Kelvin potential over a patchy surface: weighting by capacitance gradients

A conducting probe hangs over a surface made of conducting patches. Patch i has the Kelvin potential V_i and the capacitance C_i to the probe. The bias that nulls the force component at the modulation frequency is

V_F = Σ C_i′ V_i / Σ C_i′,

and the bias that nulls the component of the force gradient at that frequency is

V_G = Σ C_i″ V_i / Σ C_i″.

A prime is a derivative with respect to the height coordinate z of the probe, taken at the working height z₀. This page derives both formulas and applies them to an aluminium grain beside a titanium grain under a long cantilever.

1. PREMISES AND CONVENTIONS

(a) Tip and cantilever form one conductor, the probe, with index 0 and a uniform work function W_0. The patches have indices i = 1 … N and work functions W_i. A metal enclosure, if there is one, counts as a further patch. Every field line ends on one of these conductors.

(b) Neighbouring patches are separated at the surface by a narrow gap, so that their mutual capacitance is finite. All patches are grounded. The bias U is applied to the probe.

(c) The work functions do not change with the field or with the height. The space between the conductors is vacuum.

(d) The probe moves with one degree of freedom, z, the height of the tip apex. It may move rigidly, or it may bend with a fixed shape. The electrostatic force F is the one conjugate to z: in a displacement dz the electrostatic forces on the whole probe do the work F dz. A positive F lifts the tip.

(e) The bias varies slowly enough for the charges to stay in electrostatic equilibrium.

(f) The elementary charge is e > 0, so an electron carries −e.

2. FROM WORK FUNCTIONS TO KELVIN POTENTIALS

Let φ_a be the electrostatic potential just outside conductor a. An electron at rest there has the energy −eφ_a. The work function is the energy needed to bring an electron there from the Fermi level, so the Fermi level lies at

μ_a = −eφ_a − W_a.

Grounding sets μ_i = 0 for every patch, which gives φ_i = −W_i/e. The bias sets μ_0 = −eU for the probe, which gives φ_0 = U − W_0/e. The potential difference across the vacuum is therefore

φ_0 − φ_i = U − V_i, with V_i = (W_0 − W_i)/e.

V_i is the probe bias that removes the potential difference to patch i. A patch with a larger work function has a lower V_i. If the bias were applied to the sample and the probe grounded, U would be replaced by minus the sample bias, and all nulling biases would change sign.

3. FIELD ENERGY OF THE PATCHED SYSTEM

Laplace's equation is linear, so the charges are linear in the potentials:

q_a = Σ_b K_ab φ_b.

Green's reciprocity theorem makes K symmetric. If all conductors have the same potential, there is no field and no charge, so each row of K sums to zero. With C_ab = −K_ab for a ≠ b, the diagonal element is K_aa = Σ_{b≠a} C_ab, and

q_a = Σ_{b≠a} C_ab (φ_a − φ_b).

The field energy is

E = ½ Σ_a q_a φ_a = ½ Σ_a Σ_{b≠a} C_ab (φ_a² − φ_a φ_b).

Each pair occurs twice in the double sum, once as (a,b) and once as (b,a). Adding the two contributions gives φ_a² + φ_b² − 2φ_aφ_b, hence

E = ½ Σ_{a<b} C_ab (φ_a − φ_b)².

Now separate the pairs that contain the probe, and write C_i for C_0i. From section 2, φ_i − φ_j = V_i − V_j, so

E = ½ Σ_i C_i (U − V_i)² + ½ Σ_{i<j} C_ij (V_i − V_j)².   (1)

The second sum contains the coupling between patches. It may depend on z, because the probe screens the patches from each other. It does not contain U.

4. FORCE AT FIXED BIAS

Let the height change by dz while the bias sources keep all potentials fixed. Charges dq_a flow onto the conductors.

Energy supplied: adding an electron to conductor a costs μ_a, so the sources do the work −μ_a dq_a/e = (φ_a + W_a/e) dq_a.

Energy stored inside the conductors: the part (W_a/e) dq_a is taken up in the conductor and its surface layer. By premise (c) it does not depend on the height.

What remains for the field and for mechanical work is Σ φ_a dq_a. At fixed potentials the field energy ½ Σ q_a φ_a changes by dE = ½ Σ φ_a dq_a, which is half of this. Energy conservation gives

F dz = Σ φ_a dq_a − dE = 2 dE − dE = dE.

The force is thus the derivative of E at fixed potentials, with a plus sign. Applied to equation (1):

F(z,U) = ½ Σ C_i′ (U − V_i)² + P(z),   (2)

where P(z) = ½ Σ_{i<j} C_ij′ (V_i − V_j)². Any further force that depends on z alone can be included in P(z) without changing what follows.

5. NULL OF THE MODULATED FORCE

Apply U = U_dc + U₁ cos ωt. Force detection records the probe's displacement at the frequency ω. We assume that the motion is small enough for F to be evaluated at z₀, and that the probe responds linearly. The displacement at ω is then the force at ω times a response factor, and it vanishes when that force vanishes.

Expand the square in equation (2):

(U − V_i)² = (U_dc − V_i)² + 2 (U_dc − V_i) U₁ cos ωt + ½ U₁² (1 + cos 2ωt).

The middle term is the part at ω. The function P(z₀) is constant in time and contributes nothing at ω. Hence

F_ω = U₁ Σ C_i′ (U_dc − V_i) = U₁ (U_dc Σ C_i′ − Σ C_i′ V_i).   (3)

With S₁ = Σ C_i′ ≠ 0 there is one null, at

U_dc = V_F = Σ C_i′ V_i / S₁.   (4)

Variation of the patch-to-patch coupling with height does not move this null, since it enters through P alone.

The same bias marks the vertex of the static force parabola. To see this, write U − V_i = (U − V_F) + (V_F − V_i). The cross term is (U − V_F) Σ C_i′ (V_F − V_i), which is zero by equation (4). Therefore

F = ½ S₁ (U − V_F)² + ½ Σ C_i′ (V_i − V_F)² + P(z).

At U_dc = V_F the force component at ω is zero. Without modulation, the static force at U = V_F has the value given by the last two terms.

6. NULL OF THE MODULATED FORCE GRADIENT

Gradient detection records the resonance frequency of the probe. Let the probe have the effective mass m and stiffness k for the coordinate z, and let it oscillate by a small y(t) about the mean height z₀, which is held fixed. To first order in y the force changes by F′y, where F′ = ∂F/∂z at z₀ and at the momentary bias. The equation of motion is

m ÿ = −k y + F′ y.

The stiffness is replaced by k − F′, so the resonance frequency becomes f = f₀ √(1 − F′/k). To first order in F′/k,

f − f₀ = −(f₀/2k) F′.   (5)

The bias modulation is taken to be slow compared with the oscillation, so that f follows F′ at each moment. Differentiating equation (2) at fixed U gives

F′ = ½ Σ C_i″ (U − V_i)² + P′(z).

This has the form of equation (2) with C_i″ in place of C_i′. The expansion of section 5 applies term by term, and the frequency modulation at ω has the signed amplitude

−(f₀/2k) U₁ Σ C_i″ (U_dc − V_i).

With S₂ = Σ C_i″ ≠ 0 it vanishes at

U_dc = V_G = Σ C_i″ V_i / S₂.   (6)

P′(z₀) is again constant in time, so the coupling between patches does not move this null either.

7. HOW THE TWO NULLS ARE RELATED

Differentiate V_F = Σ C_i′ V_i / S₁ with respect to z. Since S₁′ = S₂,

dV_F/dz = Σ C_i″ V_i / S₁ − (S₂/S₁) V_F = (S₂/S₁)(V_G − V_F).

Solved for V_G:

V_G = V_F + (S₁/S₂) dV_F/dz.   (7)

For nonzero S₁ and S₂ the two methods agree at a given height if and only if V_F is stationary there. The derivative is taken along the coordinate z of premise (d). For a rigid probe this is the same as moving the whole probe up or down. For a bending cantilever it is the motion in the fixed bending shape, which differs from lifting the cantilever base.

8. WHAT KIND OF AVERAGE THIS IS

Define the weights p_i = C_i′/S₁ and g_i = C_i″/S₂. Each set sums to one. Two consequences follow.

First, adding one constant to all V_i adds the same constant to V_F and V_G. The probe's work function enters each V_i as the constant W_0/e, so differences such as V_F − V_1 do not depend on it.

Second, the weights need not lie between 0 and 1. A small sphere proves this. Let its radius be R, its centre height h, and R ≪ h. Its supporting wire is assumed to carry no charge. The surface is a plane with a straight boundary at the horizontal distance d from the sphere's axis. The near patch contains the point below the sphere, and the far patch is the half-plane x > d.

To find C_far, set the plane to zero potential and the sphere to potential V. To leading order the sphere carries q = 4πε₀RV and acts as a point charge. The method of images gives the surface charge density

σ = −q h / [2π (x² + y² + h²)^(3/2)].

Integration over y gives −q h/[π(x² + h²)], and integration over x from d to infinity gives −(q/π) arctan(h/d). This charge equals −C_far V, so

C_far = 4ε₀R arctan(h/d),  C_far′ = 4ε₀R d/(d² + h²) > 0.

As the sphere rises, its field spreads out and more of it ends on the far patch. For the total capacitance, the image charge −q at distance 2h lowers the sphere's potential to q/(4πε₀) · (1/R − 1/(2h)). To second order in R this gives C = 4πε₀R [1 + R/(2h)] and C′ = −2πε₀R²/h². The weight of the far patch is, to leading order,

p_far = −2 d h² / [π R (d² + h²)].

It is negative. V_F = V_near + p_far (V_far − V_near) then lies outside the interval between the two patch potentials. The words "weighted average" thus refer to the unit sum of the weights and not to their sign.

9. MODEL OF A TIP ON A LONG CANTILEVER

For the illustration we need explicit capacitances. The model makes one further premise: each element of the probe faces the surface straight below it like a small parallel-plate capacitor. An element of area dA at the height η then contributes ε₀ dA/η to the patch below it.

Geometry. The beam has length L and width w and is parallel to the surface at z = z₀. A tip of height H points down from near its free end. The titanium grain lies below the beam from the clamped end up to a straight boundary. The aluminium grain lies below the last length b of the beam and below the whole tip. The beam is counted with its full rectangle, including the part above the tip.

Tip. Its shape is a paraboloid with apex radius R, so its surface at radius r is at the height z + r²/(2R). It meets the beam where r²/(2R) = H, at the base radius a = √(2RH). Summing rings of area 2πr dr from 0 to a gives

C_tip = 2πε₀R ln[(z + H)/z],
C_tip′ = −2πε₀R [1/z − 1/(z + H)],
C_tip″ = 2πε₀R [1/z² − 1/(z + H)²].

Beam. Let s run from 0 at the clamp to 1 at the free end. The beam is taken to move in the shape of a uniform beam loaded at its free end,

ψ(s) = (3s² − s³)/2.

This shape has ψ(0) = ψ′(0) = 0 at the clamp, ψ″(1) = 0 at the free end, and ψ(1) = 1, so that z is the displacement of the end. The tip is assigned the displacement of the free end. With B = H + z₀, the local height of the beam is B + (z − z₀)ψ(s).

Differentiating 1/[B + (z − z₀)ψ] once and twice at z = z₀ gives −ψ/B² and 2ψ²/B³. One factor ψ comes from the local displacement and the other from the work done per unit of z. The integrals from 0 to s are

J₁(s) = s³/2 − s⁴/8,
J₂(s) = 9s⁵/20 − s⁶/4 + s⁷/28,

for ψ and ψ² respectively. With the boundary at s_b = 1 − b/L, the titanium grain has

C_Ti′ = −ε₀wL J₁(s_b)/B²,
C_Ti″ = 2ε₀wL J₂(s_b)/B³.

The aluminium grain has the tip and the end of the beam above it:

C_Al′ = C_tip′ − ε₀wL [J₁(1) − J₁(s_b)]/B²,
C_Al″ = C_tip″ + 2ε₀wL [J₂(1) − J₂(s_b)]/B³.

In this model all first derivatives are negative and all second derivatives are positive. All weights therefore lie between 0 and 1, and both nulls lie between V_Al and V_Ti.

10. NUMERICAL ILLUSTRATION: ALUMINIUM BESIDE TITANIUM

The work functions are compiled values listed by Tran 2019: 4.31 eV for the (100) face of aluminium and 4.33 eV for polycrystalline titanium. The model assigns these values to two bare grains.

All other inputs are assumed parameters of the model:

probe work function W_0 = 4.8 eV
apex radius R = 30 nm
working height z₀ = 20 nm
tip height H = 12 µm
beam length L = 225 µm
beam width w = 35 µm
length over aluminium b = 10 µm

The base radius of the tip is a = 0.849 µm. This is less than half of b, so the tip fits above the aluminium grain.

Step 1, patch potentials. From V_i = (W_0 − W_i)/e:

V_Al = 490.0 mV
V_Ti = 470.0 mV

Step 2, first derivatives.

C_tip′ = −8.33 × 10⁻¹¹ F/m
C_Al′ = −1.04 × 10⁻¹⁰ F/m
C_Ti′ = −1.60 × 10⁻¹⁰ F/m

The titanium weight in force detection is p_Ti = C_Ti′/(C_Al′ + C_Ti′) = 0.606. More than half of the weight belongs to the grain that is not under the tip.

Step 3, second derivatives.

C_tip″ = 0.00417 F/m²
C_Al″ = 0.00418 F/m²
C_Ti″ = 1.56 × 10⁻⁵ F/m²

The titanium weight in gradient detection is g_Ti = C_Ti″/(C_Al″ + C_Ti″) = 0.00372, which is less than one hundredth.

Force detection gives the titanium grain a larger weight than gradient detection does at every working height z₀ plotted, with R, H, L, w and b held at the values listed above. The force weight p_Ti climbs steadily from the smallest heights on, while the gradient weight g_Ti stays close to zero up to several tens of nanometres and only then rises.

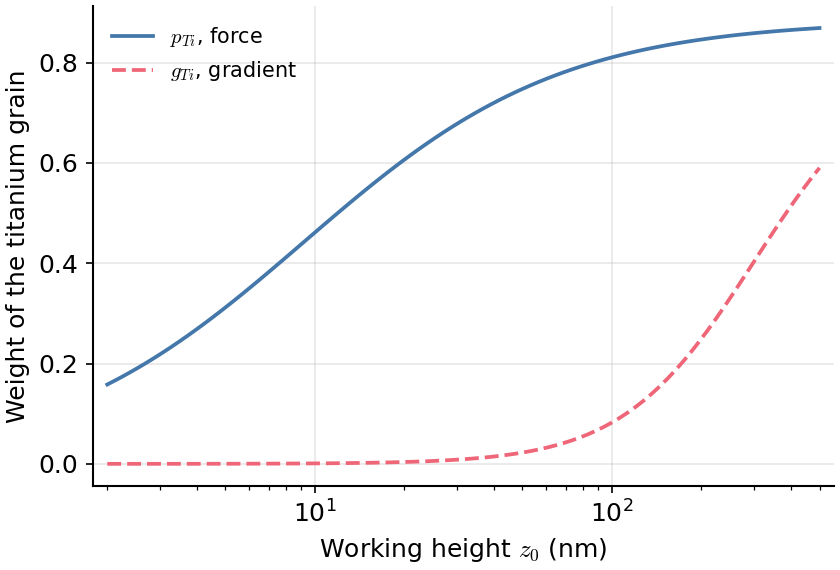

Step 4, nulling biases. For two patches the weighted sums reduce to V_F = V_Al + p_Ti (V_Ti − V_Al) and V_G = V_Al + g_Ti (V_Ti − V_Al):

Force detection: V_F = 477.87 mV, which differs from V_Al by −12.1 mV.
Gradient detection: V_G = 489.93 mV, which differs from V_Al by −0.0744 mV.

The reason for the contrast is the change of each term under one more derivative. For the tip,

|C_tip″/C_tip′| = 1/z₀ + 1/(z₀ + H) = 50.1 µm⁻¹,

which is set mainly by the short distance z₀. For the beam over titanium,

|C_Ti″/C_Ti′| = 2J₂(s_b)/[J₁(s_b) B] = 0.0973 µm⁻¹,

which is set by the long distance B. The second derivative thus raises the tip's share relative to that of the beam over titanium by the factor 515.

Equation (7) connects the two results. The slope of the force null along the bending coordinate is (S₂/S₁)(V_G − V_F) = −0.191 mV/nm. Its negative sign means that V_F moves towards the lower potential V_Ti as the tip rises: the tip's contribution to the force weights falls faster than the beam's.

With these assumed dimensions, force detection above the aluminium grain returns a potential closer to that of titanium, while gradient detection returns the aluminium potential to within 0.0744 mV. The two differences from V_Al do not depend on the assumed probe work function.